\section*{Question: where does my formation entropy for the silicon vacancy go wrong?}

I want the prefactor of the equilibrium vacancy concentration in a silicon crystal held at 1500 K during growth, from a model simple enough to do by hand. Each atom is an Einstein oscillator tied to its four neighbours by radial springs, and making a vacancy cuts four of these springs.

The four neighbours of the empty site become softer, which should raise the entropy. But the crystal has also lost an atom, so three vibrational modes are gone. When I subtract their entropy I end up with a formation entropy of $-3.37\,k_B$. That has to be wrong: I have done nothing but loosen the lattice, and the entropy went down. Which step is at fault, and how large is the error? And what changes if the bonds also resist sideways displacement?

\section*{Answer}

The subtraction of the three modes is the mistake. The atom that leaves the site stays in the crystal and takes its three modes along. With radial springs the classical result of your model is $S_f=4k_B\ln 2=2.77\,k_B$, independent of temperature, atomic mass and spring constant. To locate the fault, I first set up the parts that the wrong and the right calculation share.

\subsection*{Model and conventions}

The premises are these.
\begin{enumerate}
\item Atoms of mass $M$ occupy a diamond lattice. Each vibrates independently, with its neighbours held at their sites (the Einstein model).
\item Each bond is an unstressed harmonic spring of radial stiffness $k_r$, independent of temperature. A vacancy removes four springs and leaves the other springs and all positions unchanged.
\item The vacancies are dilute, so that no two are adjacent or share a neighbour. They carry no electronic or orientational degeneracy.
\item The crystal is large and at zero pressure, so the Gibbs and Helmholtz free energies coincide.
\item The formation entropy $S_f$ is the vibrational entropy per vacancy. The entropy of distributing the vacancies over the sites is counted separately.
\end{enumerate}

The unit vectors along the four bonds of an atom are
\begin{equation}
\mathbf n_1=\frac{(1,1,1)}{\sqrt3},\quad
\mathbf n_2=\frac{(1,-1,-1)}{\sqrt3},\quad
\mathbf n_3=\frac{(-1,1,-1)}{\sqrt3},\quad
\mathbf n_4=\frac{(-1,-1,1)}{\sqrt3}.
\end{equation}
On the other sublattice all four are reversed, which leaves the matrices $\mathbf n_j\mathbf n_j^{\mathsf T}$ unchanged. Each of these matrices has diagonal elements $1/3$, and the off-diagonal elements $\pm1/3$ cancel in the sum:
\begin{equation}
\sum_{j=1}^{4}\mathbf n_j\mathbf n_j^{\mathsf T}=\frac43\,\mathbf 1 .
\label{eq:sum}
\end{equation}
A displacement $\mathbf u$ of the atom changes the length of bond $j$ by $-\mathbf n_j\cdot\mathbf u$ to first order. The potential energy is therefore $\frac12\mathbf u^{\mathsf T}\Phi\,\mathbf u$ with
\begin{equation}
\Phi=k_r\sum_{j=1}^{4}\mathbf n_j\mathbf n_j^{\mathsf T}=K\,\mathbf 1,
\qquad K=\frac43k_r .
\end{equation}
A bulk atom has three modes at the Einstein frequency $\omega_E=\sqrt{K/M}$.

A neighbour of the vacancy has lost one bond, say the one along $\mathbf n_1$, so its matrix is
\begin{equation}
\Phi'=K\,\mathbf 1-k_r\,\mathbf n_1\mathbf n_1^{\mathsf T}.
\end{equation}
The eigenvalue along $\mathbf n_1$ is $K-k_r=K/4$, and the two eigenvalues perpendicular to it remain $K$. Each of the four neighbours thus has one squared frequency reduced to one quarter: one mode at $\omega_E/2$ and two at $\omega_E$.

An oscillator of frequency $\omega$ has the free energy $f=k_BT\ln[2\sinh(x/2)]$, where $x=\hbar\omega/k_BT$. Its entropy $s=-\partial f/\partial T$ is
\begin{equation}
s(\omega)=k_B\left[\frac{x}{e^x-1}-\ln\left(1-e^{-x}\right)\right]
=k_B\left[1-\ln x+\frac{x^2}{24}+O(x^4)\right].
\label{eq:squantum}
\end{equation}
Unless stated otherwise I use the classical limit $x\to0$, in which
\begin{equation}
f=k_BT\ln x,\qquad
s(\omega)=k_B\left[1+\ln\frac{k_BT}{\hbar\omega}\right],
\label{eq:sclassical}
\end{equation}
and the mean energy $f+Ts$ of a mode is $k_BT$.

To put numbers in, we need $\omega_E$. In the zone-centre optical mode of the same spring network the two sublattices move by $+\mathbf u$ and $-\mathbf u$. The relative displacement across each bond is $2\mathbf u$, the restoring force is $-K\,(2\mathbf u)$, and so $\omega_O^2=2\omega_E^2$. The compiled optical phonon wavenumber of silicon is $\tilde\nu=517\ \mathrm{cm}^{-1}$ (Ioffe Institute, room temperature). With $\omega_O=2\pi c\tilde\nu$, the Einstein temperature of the model is
\begin{equation}
\theta_E=\frac{\hbar\omega_E}{k_B}=\frac{hc\tilde\nu}{\sqrt2\,k_B}=526\ \mathrm K .
\label{eq:theta}
\end{equation}

\subsection*{The wrong attempt}

\textbf{The argument in this section is wrong, and so is its result.} Its lines carry the letter W.

Start from a perfect crystal of $N$ atoms. It has $3N$ modes at $\omega_E$:
\begin{equation}
S_{\rm before}=3N\,s(\omega_E).
\tag{W1}\label{eq:W1}
\end{equation}
Take one atom out. The remaining $N-1$ atoms have $3N-3$ modes, of which four are softened:
\begin{equation}
S_{\rm after}=(3N-7)\,s(\omega_E)+4\,s(\omega_E/2).
\tag{W2}\label{eq:W2}
\end{equation}
Call the difference the formation entropy:
\begin{equation}
S_f^{\rm wrong}=S_{\rm after}-S_{\rm before}
=4\left[s(\omega_E/2)-s(\omega_E)\right]-3\,s(\omega_E).
\tag{W3}\label{eq:W3}
\end{equation}
The first term is read as the gain from four softened modes and the second as the loss of three modes. Inserting \eqref{eq:sclassical} gives
\begin{equation}
S_f^{\rm wrong}=4k_B\ln2-3k_B\left[1+\ln\frac{T}{\theta_E}\right].
\tag{W4}\label{eq:W4}
\end{equation}
At 1500 K this is $-3.37\,k_B$, the wrong value in the question. The prefactor $\exp(S_f/k_B)$ of the vacancy concentration would be 0.034.

\subsection*{The symptom}

The decisive symptom is that \emph{Planck's constant and the atomic mass survive in a classical equilibrium concentration}. Exponentiating \eqref{eq:W4} and writing out $\theta_E$ gives
\begin{equation}
\exp\frac{S_f^{\rm wrong}}{k_B}
=16\left(\frac{\theta_E}{e\,T}\right)^3
=16\left(\frac{\hbar}{e\,k_BT}\right)^3\left(\frac KM\right)^{3/2},
\label{eq:symptom}
\end{equation}
where $e$ is the base of natural logarithms. Compare this with the classical partition function of $N$ identical atoms with potential energy $U$. After the momentum integrals are done, it is
\begin{equation}
Z=\frac1{N!}\left(\frac{Mk_BT}{2\pi\hbar^2}\right)^{3N/2}\int e^{-U/k_BT}\,d^{3N}r .
\label{eq:Z}
\end{equation}
The probability of finding a given number of vacancies is the part of this integral taken over the corresponding configurations, divided by the whole. The factor in front cancels from that ratio, and with it $\hbar$ and $M$. The combination $\hbar^3M^{-3/2}$ in \eqref{eq:symptom} is the inverse of the one that a single atom contributes to \eqref{eq:Z}. The symptom therefore names its cause: the two states being compared differ by one atom.

Three further checks fail for the same reason.

\emph{Heat capacity.} Equation \eqref{eq:W4} gives
\begin{equation}
T\,\frac{dS_f^{\rm wrong}}{dT}=-3k_B .
\end{equation}
By equipartition, a classical harmonic crystal of $N$ atoms has the vibrational heat capacity $3Nk_B$ whatever its spring constants. Rearranging its atoms cannot lower this by $3k_B$.

\emph{A vacancy that softens nothing.} Suppose the neighbours kept the frequency $\omega_E$ in all three directions. Every atom would then vibrate as it does in the perfect crystal, so the vibrational formation entropy would be zero. Line \eqref{eq:W3} gives $-3s(\omega_E)$ instead.

\emph{The sign.} From \eqref{eq:squantum},
\begin{equation}
\frac{ds}{dx}=-k_B\,\frac{x\,e^x}{(e^x-1)^2}<0 ,
\end{equation}
so lowering a frequency raises the entropy. Cutting springs raises no frequency in this model, and at a fixed number of modes $S_f$ must be positive. Yet \eqref{eq:W4} is negative for every $T\ge\theta_E$, because $4\ln2<3$. Your suspicion about the sign was justified.

\subsection*{The faulty line}

Lines \eqref{eq:W1} and \eqref{eq:W2} are correct entropies of the crystals they describe, and \eqref{eq:W4} follows from \eqref{eq:W3}. \textbf{The faulty line is \eqref{eq:W3}}, which calls the difference between a crystal of $N-1$ atoms and one of $N$ atoms a formation entropy. It assigns zero entropy to the removed atom.

A crystal that forms a vacancy in equilibrium keeps its atoms. One of them moves from an interior site to the surface, and the number of sites grows by one. The outcome is one more bulk atom, although the atom is deposited at a surface where it has fewer bonds. To see this, note that for a crystal of fixed shape the number of surface atoms grows as the $2/3$ power of the number of sites. With $n$ vacancies the surface contribution to the entropy is $\sigma(N+n)^{2/3}$, where $\sigma$ does not depend on the size. Its change per vacancy is $\frac23\sigma(N+n)^{-1/3}$, which vanishes for a large crystal. The deposited atoms cover former surface atoms and turn them into bulk atoms.

The three modes that disappear at the vacant site thus reappear as three bulk modes at $\omega_E$. Line \eqref{eq:W3} lacks their entropy $+3s(\omega_E)$.

\subsection*{The mended derivation}

Hold the number of atoms at $N$, and let there be $n$ vacancies on $N+n$ sites. There are $3N$ modes for any $n$. Of these, $4n$ lie at $\omega_E/2$ and the others at $\omega_E$, so
\begin{equation}
S_{\rm vib}(n)=(3N-4n)\,s(\omega_E)+4n\,s(\omega_E/2).
\end{equation}
The entropy per vacancy is
\begin{equation}
S_f=\frac{S_{\rm vib}(n)-S_{\rm vib}(0)}{n}
=4\left[s(\omega_E/2)-s(\omega_E)\right].
\label{eq:Sf}
\end{equation}
Every mode of the final state now has a partner in the initial state. In the classical limit the constant and the factor $k_BT/\hbar$ of \eqref{eq:sclassical} cancel within each pair, leaving a ratio of frequencies:
\begin{equation}
\boxed{S_f=4k_B\ln\frac{\omega_E}{\omega_E/2}=4k_B\ln2=2.77\,k_B .}
\label{eq:result}
\end{equation}
This passes all four checks. It contains neither $\hbar$ nor $M$, it adds no heat capacity, it would vanish if no frequency changed, and it is positive.

If you prefer to keep a fixed block of $N$ sites, as in \eqref{eq:W1} and \eqref{eq:W2}, scale the perfect crystal to the same number of atoms before subtracting:
\begin{equation}
S_f=S_{\rm after}-\frac{N-1}{N}\,S_{\rm before}.
\end{equation}
The subtracted term is $(3N-3)\,s(\omega_E)$, and \eqref{eq:Sf} follows again. The factor $(N-1)/N$ tends to one, but it multiplies an entropy proportional to $N$. Omitting it therefore causes the same error $-3s(\omega_E)$ in a block of any size.

To get the concentration, let $E_f$ be the static energy needed to form one vacancy at fixed $N$. The classical vibrational energy $3Nk_BT$ is the same with and without vacancies, so it adds nothing to $E_f$. For $n\ll N$ the free energy is
\begin{equation}
F(n)=F(0)+n\,(E_f-TS_f)-k_BT\ln\frac{(N+n)!}{N!\,n!}.
\end{equation}
With Stirling's formula, the condition $dF/dn=0$ reads $E_f-TS_f+k_BT\ln[n/(N+n)]=0$. The fraction of vacant sites is then
\begin{equation}
c_V=\frac{n}{N+n}=e^{S_f/k_B}\,e^{-E_f/k_BT}=16\,e^{-E_f/k_BT}.
\label{eq:conc}
\end{equation}

The factor 16 can also be read directly from \eqref{eq:Z}. A mode of stiffness $\kappa$ contributes to the configuration integral the factor
\begin{equation}
\int_{-\infty}^{\infty}e^{-\kappa u^2/2k_BT}\,du=\sqrt{\frac{2\pi k_BT}{\kappa}} .
\label{eq:gauss}
\end{equation}
Reducing $\kappa$ from $K$ to $K/4$ doubles it. Each neighbour ranges twice as far along its cut bond, and four independent neighbours give $2^4=16$.

A count of bonds checks the list of modes independently. The sum of $M\omega^2$ over all modes equals the sum of the traces of the atoms' stiffness matrices, to which each bond contributes $k_r$ at each of its two ends. A lattice of $N+n$ sites has $2(N+n)$ bonds, and the vacancies cut $4n$ of them. Relative to the $2N$ bonds of the perfect crystal, the net loss is two bonds per vacancy, so the sum must fall by $4k_r$ per vacancy. The mended list gives
\begin{equation}
4\left(\frac K4-K\right)=-4k_r ,
\end{equation}
as required. The wrong list loses a further $\operatorname{tr}\Phi=4k_r$, making $8k_r$ or four bonds. It omits the two bonds that the crystal regains when the atom is returned.

\subsection*{The size of the error}

Subtracting \eqref{eq:Sf} from \eqref{eq:W3} gives
\begin{equation}
\Delta S=S_f^{\rm wrong}-S_f=-3\,s(\omega_E)=-3k_B\left[1+\ln\frac{T}{\theta_E}\right].
\label{eq:error}
\end{equation}
The error is minus the whole vibrational entropy of one bulk atom. At 1500 K it is $-6.14\,k_B$, more than twice the quantity sought in magnitude, and it reverses the sign of the answer.

If the wrong entropy is put into \eqref{eq:conc} with the correct $E_f$, the concentration comes out too small by the factor
\begin{equation}
\frac{c_V}{c_V^{\rm wrong}}=e^{-\Delta S/k_B}=\left(\frac{e\,T}{\theta_E}\right)^3 ,
\label{eq:factor}
\end{equation}
whatever the value of $E_f$. With $\theta_E$ from \eqref{eq:theta}, the classical formulas give the following values for the model with radial springs.

\begin{center}
\begin{tabular}{ccccc}
\hline
$T$ (K) & $S_f/k_B$ & $S_f^{\rm wrong}/k_B$ & $\Delta S/k_B$ & $c_V/c_V^{\rm wrong}$\\
\hline
900 & 2.77 & -1.84 & -4.61 & 101\\
1200 & 2.77 & -2.70 & -5.47 & 239\\
1500 & 2.77 & -3.37 & -6.14 & 466\\
\hline
\end{tabular}
\end{center}

At your temperature the prefactor is 0.034 instead of 16, too small by a factor of 466. This has the same effect on $c_V$ as overestimating the formation energy by $-T\Delta S=0.79$ eV.

Dropping the three modes from the energy as well does not cure the slip. The formation energy is then too low by their thermal energy $3k_BT$, which cancels the factor $e^3$ in \eqref{eq:factor}. The concentration is still too small by $(T/\theta_E)^3$, which is 23.2 at 1500 K, and it still depends on $\hbar$ and $M$.

Nor is the classical limit responsible for the discrepancy. Inserting the expansion in \eqref{eq:squantum} into \eqref{eq:Sf} gives
\begin{equation}
S_f=k_B\left[4\ln2-\frac18\left(\frac{\theta_E}{T}\right)^2+O\!\left(\frac{\theta_E^4}{T^4}\right)\right].
\end{equation}
At 1500 K, where $\theta_E/T=0.351$, the unexpanded oscillator entropy gives $S_f=2.757\,k_B$, against the classical $2.773\,k_B$. The difference is less than one per cent. The same unexpanded entropy in the faulty line \eqref{eq:W3} gives $-3.40\,k_B$, which is still negative.

The formation entropy $S_f/k_B$ is plotted against temperature for radial springs and $\theta_E=526$ K, from the mended and the faulty count of modes, each with the classical and with the unexpanded quantum oscillator entropy. With the atom kept in the crystal, the quantum result stays positive and approaches the constant $4\ln2$ from below. With its three modes dropped, both curves fall through zero and keep falling, so the error grows with temperature while the quantum correction dies away.

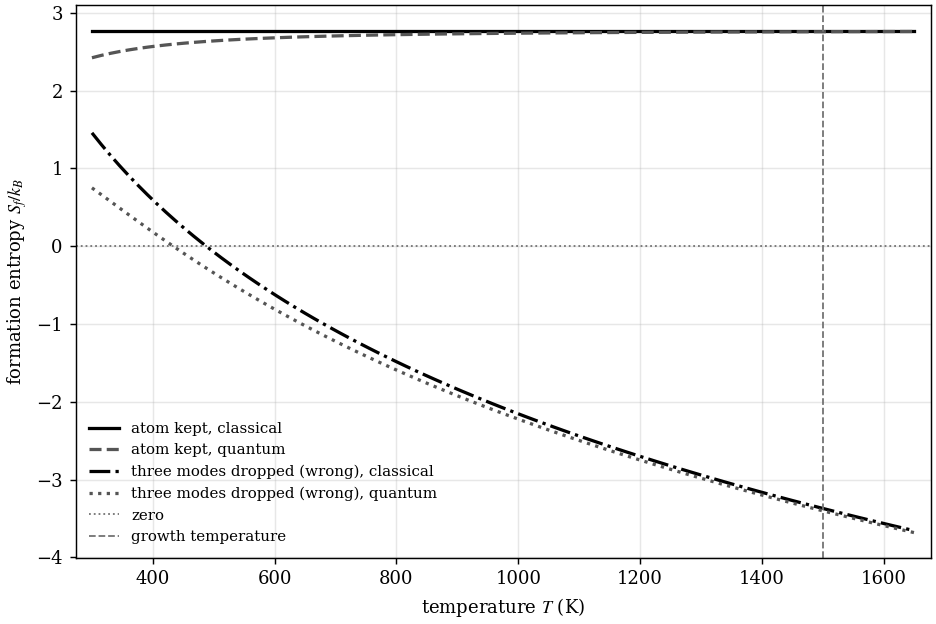

\subsection*{Adding transverse stiffness}

Let each bond also resist relative displacement perpendicular to its axis, with stiffness $k_t\ge0$. Bond $j$ then contributes $k_r\mathbf n_j\mathbf n_j^{\mathsf T}+k_t(\mathbf 1-\mathbf n_j\mathbf n_j^{\mathsf T})$ to $\Phi$. By \eqref{eq:sum} a bulk atom is still isotropic, now with
\begin{equation}
K=\frac43k_r+\left(4-\frac43\right)k_t=\frac43\,(k_r+2k_t).
\end{equation}
Removing one bond leaves the eigenvalue $K-k_r$ along it and the eigenvalue $K-k_t$ twice across it. With the atom returned to the bulk the modes pair off as before. By \eqref{eq:gauss}, each mode whose stiffness changes from $K$ to $\kappa$ adds $\frac12k_B\ln(K/\kappa)$ to the classical entropy. The four neighbours together give
\begin{equation}
\boxed{S_f=2k_B\ln\frac{\det\Phi}{\det\Phi'}
=-2k_B\ln\left[\left(1-\frac{k_r}{K}\right)\left(1-\frac{k_t}{K}\right)^2\right].}
\label{eq:general}
\end{equation}
For $k_t=0$ the bracket equals $1/4$, and \eqref{eq:result} is recovered. In terms of the ratio $\eta=k_t/k_r$,
\begin{equation}
S_f=2k_B\ln\frac{64\,(1+2\eta)^3}{(1+8\eta)(4+5\eta)^2},
\qquad
\frac{dS_f}{d\eta}=-\frac{36\,k_B\,(1-\eta)}{(1+2\eta)(1+8\eta)(4+5\eta)} .
\end{equation}
Between $\eta=0$ and $\eta=1$ the entropy therefore falls monotonically from $4k_B\ln2$ to $6k_B\ln(4/3)=1.73\,k_B$. For an assumed ratio $\eta=0.2$ the model gives $S_f=1.99\,k_B$ and a concentration prefactor of 7.30.

The relation $\omega_O^2=2\omega_E^2$ holds with the new $K$, so the same optical frequency fixes the same $\theta_E$. The error \eqref{eq:error} is then independent of $\eta$. At 1500 K and the assumed ratio, counting three lost modes would turn $1.99\,k_B$ into $-4.16\,k_B$ and would lower the concentration by the same factor of 466.